# Donnan control of copper and proton transport through a cation membrane

Consider a copper plating cell in which a cation-exchange membrane separates the anolyte, around the anode, from the catholyte, around the wafer. Both Cu²⁺ and H⁺ can carry current across the membrane, and their shares decide how much of the dissolved copper reaches the plating bath. We first find how the two ions divide the membrane's fixed charge between them, and then how they divide the current.

## 1. Premises and conventions

The membrane occupies $0\le x\le L$, with the anolyte at $x<0$. The current density $i$ is positive from anode to cathode. $F$ is the Faraday constant, $R$ the gas constant, $T$ the uniform temperature and $\phi$ the electric potential. The results hold under the following premises.

1. **Solutions.** Each solution is well mixed up to the membrane face. It contains Cu²⁺ at concentration $c_{\mathrm{Cu}}$, free H⁺ at $c_{\mathrm H}$, and a divalent anion A²⁻ that stands for sulfate. No ion pairs form, so neutrality gives $c_{\mathrm A}=c_{\mathrm{Cu}}+c_{\mathrm H}/2$.
2. **Fixed charge.** The membrane holds singly charged negative sites at a uniform concentration $X$, and its interior is electrically neutral. Its proton content is $h$ and its copper content is $m$. All three are counted per volume of pore liquid.
3. **Ideal co-ion exclusion.** Mobile anions, the co-ions of the fixed charge, do not enter the membrane.
4. **Ideal mixing.** Activity coefficients are 1. Each cation has the same standard chemical potential in membrane and solution, and the chemical potential has no pressure term.
5. **Equilibrium at the faces.** Each face is in equilibrium with the adjoining solution, also while current flows.
6. **Transport.** The pore liquid is at rest, and the ions move in steady state according to the Nernst–Planck equation. The diffusion coefficients $D_{\mathrm{Cu}}$ and $D_{\mathrm H}$ are constant effective values, defined so that fluxes refer to the total membrane area.
7. **Matched solutions.** The ratio $c_{\mathrm{Cu}}/c_{\mathrm H}^2$ is the same on both sides, as it is when both compartments are filled with the same electrolyte.

## 2. Donnan equilibrium at a face

An ion of charge number $z$ and concentration $c$ has the electrochemical potential

$$
\tilde\mu=\mu^\circ+RT\ln\frac{c}{c^\circ}+zF\phi ,
$$

where $c^\circ$ is the standard concentration. By premise 5, $\tilde\mu$ is equal on the two sides of a face, and by premise 4 the terms $\mu^\circ$ cancel. With the Donnan potential defined as $\phi_{\mathrm D}=\phi_{\text{membrane}}-\phi_{\text{solution}}$, this leaves

$$
\frac{c_{\text{membrane}}}{c_{\text{solution}}}=y^{z},\qquad y=\exp\left(-\frac{F\phi_{\mathrm D}}{RT}\right). \tag{1}
$$

The same potential step acts on both cations, but copper has twice the charge:

$$
h=y\,c_{\mathrm H},\qquad m=y^2c_{\mathrm{Cu}} . \tag{2}
$$

Substituting $y=h/c_{\mathrm H}$ into the second relation removes the unknown potential:

$$
m=\frac{c_{\mathrm{Cu}}}{c_{\mathrm H}^2}\,h^2 . \tag{3}
$$

## 3. Composition of the membrane

With anions excluded, the two cations must balance the fixed charge:

$$
h+2m=X . \tag{4}
$$

By (2), the left side equals $yc_{\mathrm H}+2y^2c_{\mathrm{Cu}}$, which increases with $y$. Hence, if $X>c_{\mathrm H}+2c_{\mathrm{Cu}}$, then $y>1$ and $\phi_{\mathrm D}<0$. The membrane is then enriched in both cations, and in copper by the larger factor.

Inserting (3) into (4) gives a quadratic for $h$:

$$
\frac{2c_{\mathrm{Cu}}}{c_{\mathrm H}^2}\,h^2+h-X=0 .
$$

The product of its roots is negative, so one root is positive and the other negative. The positive root is the concentration:

$$
\boxed{\,h=\frac{c_{\mathrm H}^2}{4c_{\mathrm{Cu}}}\left[\sqrt{1+\frac{8Xc_{\mathrm{Cu}}}{c_{\mathrm H}^2}}-1\right],\qquad m=\frac{X-h}{2}\,} \tag{5}
$$

To shorten this, define

$$
S=\sqrt{1+\frac{8Xc_{\mathrm{Cu}}}{c_{\mathrm H}^2}} . \tag{6}
$$

The prefactor in (5) is then $2X/(S^2-1)$. Cancelling $S-1$ gives

$$
h=\frac{2X}{S+1},\qquad m=\frac X2\,\frac{S-1}{S+1},\qquad \frac mh=\frac{S-1}{4} . \tag{7}
$$

The solution thus sets the membrane composition through the single ratio $c_{\mathrm{Cu}}/c_{\mathrm H}^2$. By premise 7, $h$ has the same value at both faces.

## 4. The interior has no concentration gradient

Let $\psi=F\phi/RT$, and let a prime denote $d/dx$. The Nernst–Planck fluxes are

$$
J_{\mathrm H}=-D_{\mathrm H}\,(h'+h\psi'),\qquad J_{\mathrm{Cu}}=-D_{\mathrm{Cu}}\,(m'+2m\psi') . \tag{8}
$$

In steady state both fluxes are independent of $x$. Since $X$ is uniform, (4) gives $h'+2m'=0$. The gradient terms therefore cancel in the sum

$$
\frac{J_{\mathrm H}}{D_{\mathrm H}}+\frac{2J_{\mathrm{Cu}}}{D_{\mathrm{Cu}}}=-(h+4m)\,\psi'=-(2X-h)\,\psi' .
$$

Solving for $\psi'$ and inserting it into the proton flux yields

$$
h'=-\frac{J_{\mathrm H}}{D_{\mathrm H}}+\frac{h}{2X-h}\left(\frac{J_{\mathrm H}}{D_{\mathrm H}}+\frac{2J_{\mathrm{Cu}}}{D_{\mathrm{Cu}}}\right). \tag{9}
$$

The right side is a smooth function of $h$ for $0\le h\le X$ and does not contain $x$. Because $h(0)=h(L)$, Rolle's theorem gives a point inside the membrane where $h'=0$. A constant equal to the value of $h$ at that point also solves (9). By the uniqueness theorem for first-order differential equations, the two solutions coincide.

Thus $h$ and $m$ are uniform, and (5) describes the whole membrane.

## 5. The share of current carried by copper

With $h'=m'=0$, the fluxes (8) are driven by the electric field $E=-\phi'$ alone:

$$
J_{\mathrm H}=\frac{F}{RT}D_{\mathrm H}\,h\,E,\qquad J_{\mathrm{Cu}}=\frac{2F}{RT}D_{\mathrm{Cu}}\,m\,E .
$$

Each flux contributes to the current in proportion to the ion's charge:

$$
i=F\,(J_{\mathrm H}+2J_{\mathrm{Cu}})=\frac{F^2}{RT}\left(D_{\mathrm H}h+4D_{\mathrm{Cu}}m\right)E .
$$

The factor 4 is the square of copper's charge number: one factor 2 comes from the force on the ion and one from the charge it carries. The copper current fraction, or transport number, is $t_{\mathrm{Cu}}=2FJ_{\mathrm{Cu}}/i$. The field cancels in this ratio:

$$
\boxed{\,t_{\mathrm{Cu}}=\frac{4D_{\mathrm{Cu}}m}{4D_{\mathrm{Cu}}m+D_{\mathrm H}h}\,} \tag{10}
$$

Protons carry the remainder, $1-t_{\mathrm{Cu}}$. Under the stated premises, neither share depends on current density or membrane thickness.

Dividing numerator and denominator by $D_{\mathrm{Cu}}h$ and using (7) gives the working form

$$
t_{\mathrm{Cu}}=\frac{S-1}{S-1+r},\qquad r=\frac{D_{\mathrm H}}{D_{\mathrm{Cu}}} . \tag{11}
$$

Copper balances the fraction $2m/X=4m/(4m+2h)$ of the fixed charge, whereas (10) reads $4m/(4m+rh)$. For $r>2$, its share of the current is therefore smaller than its share of the sites.

## 6. Consequences for bath control

**Sensitivity.** The ratio of copper current to proton current is $\rho=t_{\mathrm{Cu}}/(1-t_{\mathrm{Cu}})=(S-1)/r$. Differentiating it with the help of (6) gives

$$
\frac{\partial\ln\rho}{\partial\ln c_{\mathrm H}}=-\frac{S+1}{S},\qquad
\frac{\partial\ln\rho}{\partial\ln c_{\mathrm{Cu}}}=\frac{\partial\ln\rho}{\partial\ln X}=\frac{S+1}{2S} .
$$

A small relative change in acid has twice the effect of the same relative change in copper, and the opposite sign. Diluting both solutions with water consequently raises the copper share.

**Acid limit.** A target share $t^*$ corresponds to $\rho^*=t^*/(1-t^*)$ and requires $S\ge 1+r\rho^*$. Solving (6) for the acid concentration gives

$$
c_{\mathrm H}\le\sqrt{\frac{8Xc_{\mathrm{Cu}}}{r\rho^*\,(r\rho^*+2)}} . \tag{12}
$$

**Drift of the compartments.** Let a total current $I$ dissolve the anode as Cu²⁺ and plate the wafer, both with unit current efficiency. Let the anolyte have a fixed volume $V$, with no feed or bleed. The anode supplies copper at the rate $I/2F$. The membrane removes copper at $t_{\mathrm{Cu}}I/2F$ and protons at $(1-t_{\mathrm{Cu}})I/F$. With $\tau$ denoting time, the anolyte obeys

$$
\frac{dc_{\mathrm{Cu}}}{d\tau}=\frac{(1-t_{\mathrm{Cu}})\,I}{2FV},\qquad
\frac{dc_{\mathrm H}}{d\tau}=-\frac{(1-t_{\mathrm{Cu}})\,I}{FV} . \tag{13}
$$

The anolyte gains one copper ion for every two protons it loses, which keeps it neutral. The catholyte loses the same amount of copper and gains the protons. These changes drive the two values of $c_{\mathrm{Cu}}/c_{\mathrm H}^2$ apart, so (13) with (10) gives the initial rates, starting from matched solutions.

## 7. The effect of admitting anions

To measure what premise 3 leaves out, let the anion enter under premises 4 to 6, with identical solutions on both sides. Equation (1) with $z=-2$ gives its membrane content as $a=c_{\mathrm A}/y^2$. Neutrality becomes $h+2m-2a=X$, or

$$
y\,c_{\mathrm H}+2y^2c_{\mathrm{Cu}}-\frac{2c_{\mathrm A}}{y^2}=X . \tag{14}
$$

The left side increases from $-\infty$ to $+\infty$ for $y>0$, so there is one positive root, and (2) gives the new $h$ and $m$. The uniform state again satisfies the flux equations. The anion, with diffusion coefficient $D_{\mathrm A}$, adds a term to the current:

$$
t_{\mathrm{Cu}}^{\mathrm{(A)}}=\frac{4D_{\mathrm{Cu}}m}{4D_{\mathrm{Cu}}m+D_{\mathrm H}h+4D_{\mathrm A}a} . \tag{15}
$$

## 8. Numerical illustration: a low-acid damascene anolyte

The anolyte contains 0.63 mol/L Cu²⁺ and 0.1 mol/L H⁺ at 298 K, and the catholyte starts with the same composition. For a model membrane we assume a fixed charge of 4 mol/L. We also assume diffusion coefficients of 1.0 × 10⁻¹⁰ m²/s for copper and 1.0 × 10⁻⁹ m²/s for protons, so that $r$ is 10. The results below belong to this model membrane.

| Quantity | Equation | Value |
|---|---|---|
| Composition parameter $S$ | (6) | 44.9 |
| Proton content $h$ | (5) | 0.174 mol/L |
| Copper content $m$ | (5) | 1.91 mol/L |
| Donnan factor $y$ | (2) | 1.74 |
| Donnan potential $\phi_{\mathrm D}$ | (1) | −14.3 mV |
| Copper share of the sites, $2m/X$ | (4) | 0.956 |
| Copper share of the current, $t_{\mathrm{Cu}}$ | (10) | 0.815 |

Protons balance 4.4 % of the fixed charge but carry 18.5 % of the current. By (12), raising the copper share to 0.9 at the same copper concentration requires an acid concentration of at most 0.0493 mol/L.

For a current of 10 A and an anolyte volume of 10 L, (13) gives an initial copper gain of 9.61 × 10⁻⁷ mol/(L·s) and an initial proton loss of 1.92 × 10⁻⁶ mol/(L·s). Relative to their starting values, the acid changes faster than the copper by the factor $2c_{\mathrm H}^{-1}c_{\mathrm{Cu}}$, which is 12.6 here.

If anions are admitted, with an assumed diffusion coefficient of 1.0 × 10⁻¹⁰ m²/s, (14) gives a Donnan factor of 1.83 and an anion content of 0.203 mol/L. The anions then carry 7.3 % of the current, and (15) lowers the copper share to 0.762. With ideal exclusion, the model membrane initially passes 81.5 % of the copper dissolved at the anode to the catholyte, and the other 18.5 % accumulates in the anolyte.

Copper's share of the current lies below its share of the sites and falls well before it as acid is added, as the plot shows for $c_{\mathrm{Cu}}$ = 0.63 mol/L, $X$ = 4 mol/L and the diffusion coefficients assumed above. With ideal exclusion, the current share meets the target of 0.9 at the acid limit of 0.0493 mol/L. Admitting anions lowers the share mainly at low acid, so that it falls short of the target at this limit.

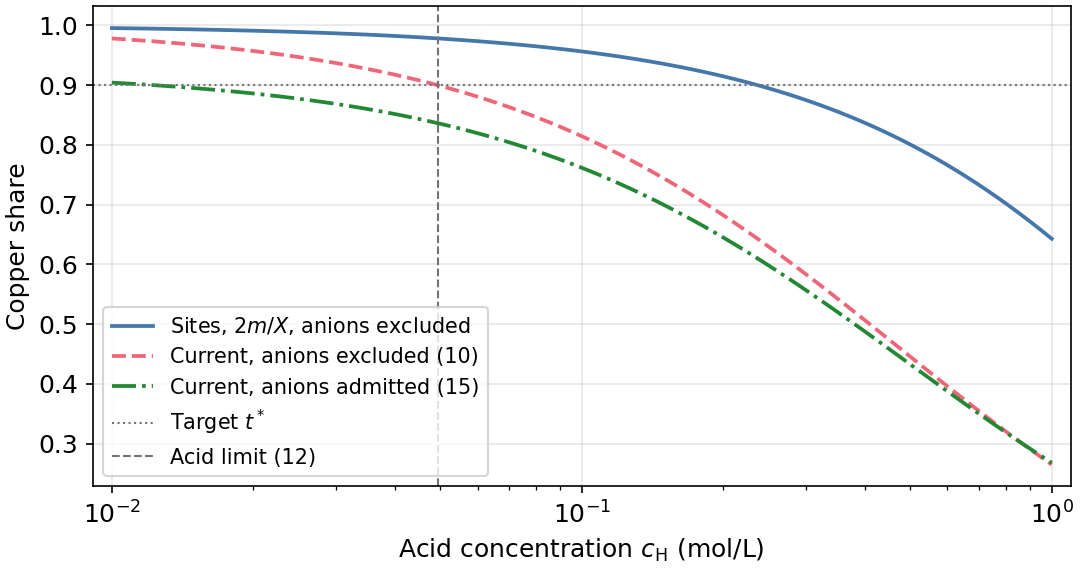

